Dear colleague,

The free energy needed to pull a hydrogen atom off a surface hydroxyl can be obtained from a potential, a pH and one constant of the solvent. The six problems below build that relation and end with the O–H bonds of a nickel oxide surface.

Conventions. The temperature is T = 298.15 K. The standard states are 1 mol/L for solutes and 1 bar for gases, and pH is minus the decimal logarithm of the H⁺ activity. Potentials belong to reductions, so a one-electron reduction with standard potential E° has ΔG° = −F E°. They refer to the standard hydrogen electrode (SHE) in the same solvent unless I name another reference. The bond dissociation free energy, BDFE, is ΔG° of XH → X + H•, with all three species solvated. I abbreviate λ = RT ln 10, which equals 5.71 kJ/mol.

PROBLEM 1. THE CYCLE

XH is an acid with constant pKa, and its anion X⁻ is oxidised to X at the standard potential E°(X/X⁻). Express BDFE(X–H) through these two quantities and the free energy C_G of H⁺ + e⁻ → H•.

Solution. Remove the hydrogen in three steps:

XH → X⁻ + H⁺, ΔG° = λ pKa
X⁻ → X + e⁻, ΔG° = F E°(X/X⁻)
H⁺ + e⁻ → H•, ΔG° = C_G

The second step is an oxidation, so its sign is opposite to that of the reduction. The electron it releases is taken up in the third step, and the proton released in the first step is taken up there too. What remains is XH → X + H•. Free energy is a state function, hence

BDFE = λ pKa + F E°(X/X⁻) + C_G. (1)

The electron must have the same reference in steps two and three. In kcal/mol, with E° in volts, equation (1) reads

BDFE = 1.36 pKa + 23.06 E° + C_G.

PROBLEM 2. THE CONSTANT

(a) Express C_G through G_H, the free energy of ½H₂(gas, 1 bar) → H•(solvated, 1 mol/L). Do this first for the SHE, then for a reference electrode at the potential E_ref against the SHE.
(b) Build G_H from a gas-phase and a solvation term, and evaluate equation (1) for a model acid.

Solution. (a) Split the step H⁺ + e⁻ → H• at molecular hydrogen. On the SHE scale H⁺ + e⁻ → ½H₂ has ΔG° = 0 by definition, and forming the solvated atom from ½H₂ costs G_H. Therefore

C_G(SHE) = G_H. (2)

An electron at potential E has the free energy −FE relative to one at the SHE. If the electron is taken from the reference electrode, the starting side of the reaction is lower by F E_ref, and the reaction free energy is higher by that amount:

C_G(ref) = G_H + F E_ref. (3)

The potential of X/X⁻ read against this electrode is E° − E_ref. In equation (1) the two shifts cancel, so the BDFE does not depend on the reference.

(b) Form the gaseous atom at 1 bar, compress it to 1 mol/L, then dissolve it at equal concentration. For an ideal gas the compression costs the integral of V dp, which is RT ln(c°RT/p°), with c° = 1 mol/L and p° = 1 bar. This gives 7.96 kJ/mol. For the other two terms I use assumed model values, 200 kJ/mol for the gaseous atom at 1 bar and 10 kJ/mol for the solvation. The sum is

G_H = 218 kJ/mol = 52.1 kcal/mol.

Every absolute BDFE below rests on this assumed constant.

Take a model acid with the assumed values pKa = 11 and E°(X/X⁻) = 0.6 V. The terms of equation (1) are 62.8, 57.9 and 218 kJ/mol, so BDFE = 339 kJ/mol. With a reference electrode at an assumed E_ref = 0.2 V, the potential reads 0.400 V and C_G becomes 237 kJ/mol. The sum is again 339 kJ/mol.

PROBLEM 3. LETTING THE PH MOVE

A solution contains X, X⁻ and XH in acid–base and redox equilibrium. Activities equal concentrations, and no other protonation state occurs. Let E½ be the potential at which the oxidised form X makes up half of the total. Find E½ as a function of pH. When does one potential suffice to obtain the BDFE, with no separate pKa?

Solution. At E½ we have [X] = [X⁻] + [XH]. The acid equilibrium gives [XH]/[X⁻] = 10^(pKa − pH). Insert both into the Nernst equation for X/X⁻:

E½ = E°(X/X⁻) + (RT/F) ln[1 + 10^(pKa − pH)]. (4)

Now change the reference to the reversible hydrogen electrode (RHE), which is H₂ at 1 bar in equilibrium with the H⁺ of the same solution. Its potential against the SHE is −(λ/F) pH. A potential E against the SHE is therefore

E_R = E + (λ/F) pH (5)

against the RHE. Add (λ/F) pH to equation (4) and take the factor 10^(pKa − pH) out of the logarithm:

F E_R,½ = λ pKa + F E°(X/X⁻) + RT ln[1 + 10^(pH − pKa)].

The first two terms on the right are BDFE − G_H, by equations (1) and (2). Hence

BDFE = F E_R,½ + G_H − RT ln[1 + 10^(pH − pKa)]. (6)

The last term tends to zero when the pH lies far below pKa. In that limit the reduced form is XH, each electron brings one proton, and

BDFE = F E_R,½ + G_H. (7)

The slope of E½ shows whether this limit applies. Differentiating equation (4) gives

dE½/dpH = −f λ/F, with f = 1/[1 + 10^(pH − pKa)], (8)

where f is the protonated fraction of the reduced form. The last term of equation (6) is then simply +RT ln f. A slope of −λ/F, which is −59.2 mV per pH unit, means f = 1 and permits equation (7). A flatter slope calls for the correction.

The model acid of Problem 2 shows what happens if the slope is ignored. At pH 13 its f is 0.0099. Equation (7) would give 350 kJ/mol, which is 11.4 kJ/mol above the BDFE.

PROBLEM 4. FROM A MOLECULE TO A LAYER OF SITES

An oxide surface carries identical oxygen sites that take up hydrogen by

S–O + H⁺ + e⁻ ⇌ S–OH.

A fraction θ of the sites is hydroxylated. The hydrogens are arranged at random, and their interaction enters as a mean field. Relate the BDFE at coverage θ to the potential.

Solution. Per mole of sites, and relative to the bare surface plus H₂ at 1 bar, write the free energy of the layer as

G(θ) = gθ + ½wθ² + RT[θ ln θ + (1 − θ) ln(1 − θ)].

The parameter g describes an isolated hydroxyl, w the interaction, and the bracket is the free energy of random mixing. I take g and w as independent of pH and potential. Adding hydrogen at coverage θ costs

dG/dθ = g + wθ + RT ln[θ/(1 − θ)]. (9)

The hydrogen comes as a proton from the solution and an electron from the electrode. At E_R = 0 this pair is in equilibrium with ½H₂, whose free energy is our zero. Raising the potential lowers the free energy of the electron, so the pair has the free energy −F E_R. At equilibrium this equals dG/dθ:

F E_R(θ) = −g − wθ − RT ln[θ/(1 − θ)]. (10)

The mixing term in equation (9) belongs to the population of sites, as a concentration term does in solution. The standard BDFE leaves it out. Moving a hydrogen from the surface into solution as a standard-state atom then costs BDFE(θ) = G_H − g − wθ. With equation (10) this becomes

BDFE(θ) = F E_R(θ) + G_H + RT ln[θ/(1 − θ)]. (11)

At θ = ½ the logarithm vanishes and equation (11) takes the form of equation (7). Half coverage thus plays the part of equal concentrations of X and XH.

Two consequences help in planning the measurement. First, the logarithm integrates to zero between θ = 0 and θ = 1, so the BDFE averaged over the layer is G_H plus F times the average of E_R over θ. Second, the derivative of the logarithm is 1/[θ(1 − θ)], which equals 4 at half coverage. If θ is wrong by one hundredth there, the mixing term is wrong by 0.099 kJ/mol.

PROBLEM 5. TURNING CHARGE INTO COVERAGE

Take a flat NiO(001) surface cut from the rock-salt crystal without change of its lateral spacing. Each surface oxygen binds at most one hydrogen. What charge per true surface area fills the layer?

Solution. The square face of the cubic cell has the area a². It holds one oxygen at its centre and a quarter of one at each of its four corners, hence two oxygens. The compiled lattice constant is a = 4.171 Å (Liu 2019, temperature not stated). Each oxygen therefore occupies a²/2 = 8.70 Å². Each hydrogen brings one electron through the external circuit, so

q_full = 2e/a² = 1.84 C/m². (12)

The coverage is θ = q/q_full. Here q is the reductive charge per area counted from the hydrogen-free surface, after the charge of the double layer has been subtracted.

PROBLEM 6. THE O–H BONDS OF THE NIO SURFACE

The surface of Problem 5 gives the following made-up equilibrium readings against the SHE. At the fixed charge q = 0.92 C/m²:

pH 9: E = 0.770 V
pH 11: E = 0.651 V
pH 13: E = 0.534 V

At pH 13 and two other charges:

q = 0.46 C/m²: E = 0.588 V
q = 1.38 C/m²: E = 0.480 V

(a) Does each electron bring one proton?
(b) What is the BDFE of the surface O–H bond near half coverage?
(c) How does it change with coverage?

Solution. (a) If every reduced site carries its proton, equation (10) makes E_R a function of θ alone. At fixed charge, equation (5) then requires E to fall by λ/F per pH unit. Between the outer pH values the readings have a slope of −59.0 mV per pH unit, against the required −59.2 mV. The two agree within one per cent, so the readings are consistent with one proton per electron.

(b) Equation (5) converts the three readings to 1.302, 1.302 and 1.303 V against the RHE. They lie within 2 mV of each other, and their mean is 1.302 V. The coverage is θ = 0.499, so the mixing term is −0.005 kJ/mol. Equation (11) gives

BDFE = 125.7 + 218.0 + (−0.005) = 343.6 kJ/mol,

or 82.1 kcal/mol.

In the language of equation (1), the readings fix the sum E° + (λ/F) pKa of the surface site at about 1.30 V. They do not fix pKa and E° separately: raising pKa by one unit and lowering E° by λ/F leaves the sum unchanged. The bond free energy needs just this sum.

(c) Apply equation (11) to the three readings at pH 13:

θ = 0.250: E_R = 1.36 V, BDFE = 346.2 kJ/mol
θ = 0.499: E_R = 1.30 V, BDFE = 343.7 kJ/mol
θ = 0.749: E_R = 1.25 V, BDFE = 341.2 kJ/mol

The bond becomes weaker as the layer fills. Since BDFE(θ) = G_H − g − wθ, the outer two values give

w = 9.97 kJ/mol,

a repulsion between the hydrogens. The constant G_H cancels in this difference, so w does not depend on its assumed value.

The middle reading provides a check. Take g from it, keep w, and minimise G(θ) + θF E_R at the lowest of the three potentials. The minimum lies at θ = 0.749, while the charge gave 0.749.

Of the total change in F E_R between the outer coverages, 10.4 kJ/mol, the bond accounts for 4.98 kJ/mol and the mixing of occupied and empty sites for the remaining 5.44 kJ/mol. Reading the raw potential shift as a change in bond strength would therefore overstate it by a factor of 2.1.

The separation of bond and mixing in part (c) is plotted here against θ, with w = 9.97 kJ/mol and G_H = 218 kJ/mol held fixed; the points come from the readings at pH 13. The BDFE is a straight line of slope −w, drawn through the middle reading, while F E_R + G_H also contains the mixing term. The two cross at half coverage, and the potential curve is the steeper one throughout, most of all towards an empty or a full layer.

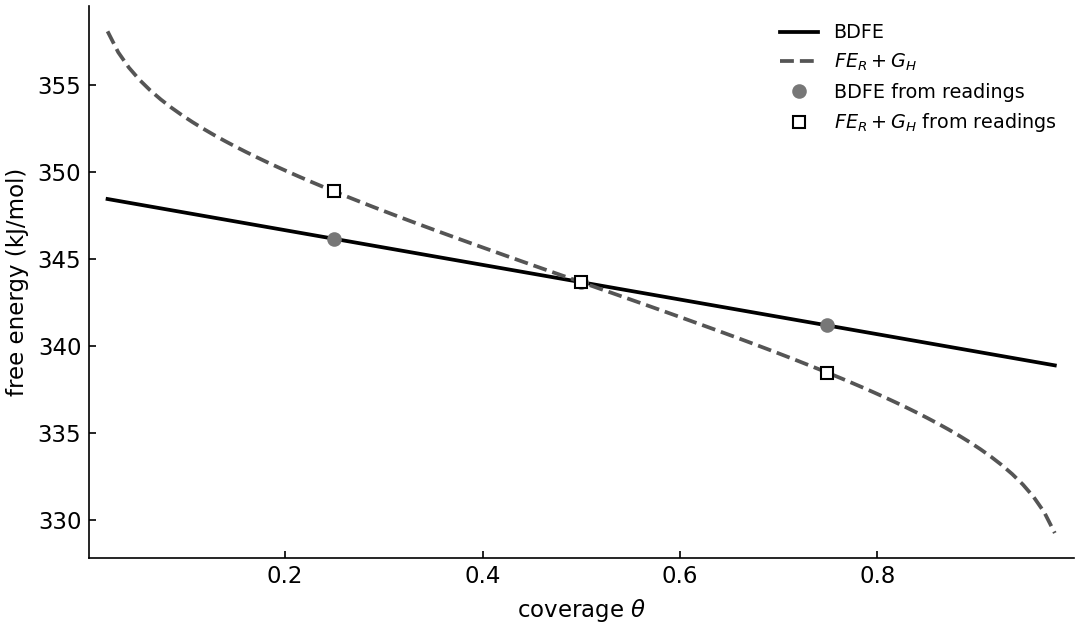

For your own electrode the recipe is this: fix the charge, verify the slope with pH, convert the potential to the RHE scale, and add G_H and the mixing term. The result holds under the premises used here: equilibrium, identical sites, random arrangement with a mean-field interaction, and one proton per electron.

Yours,
Martin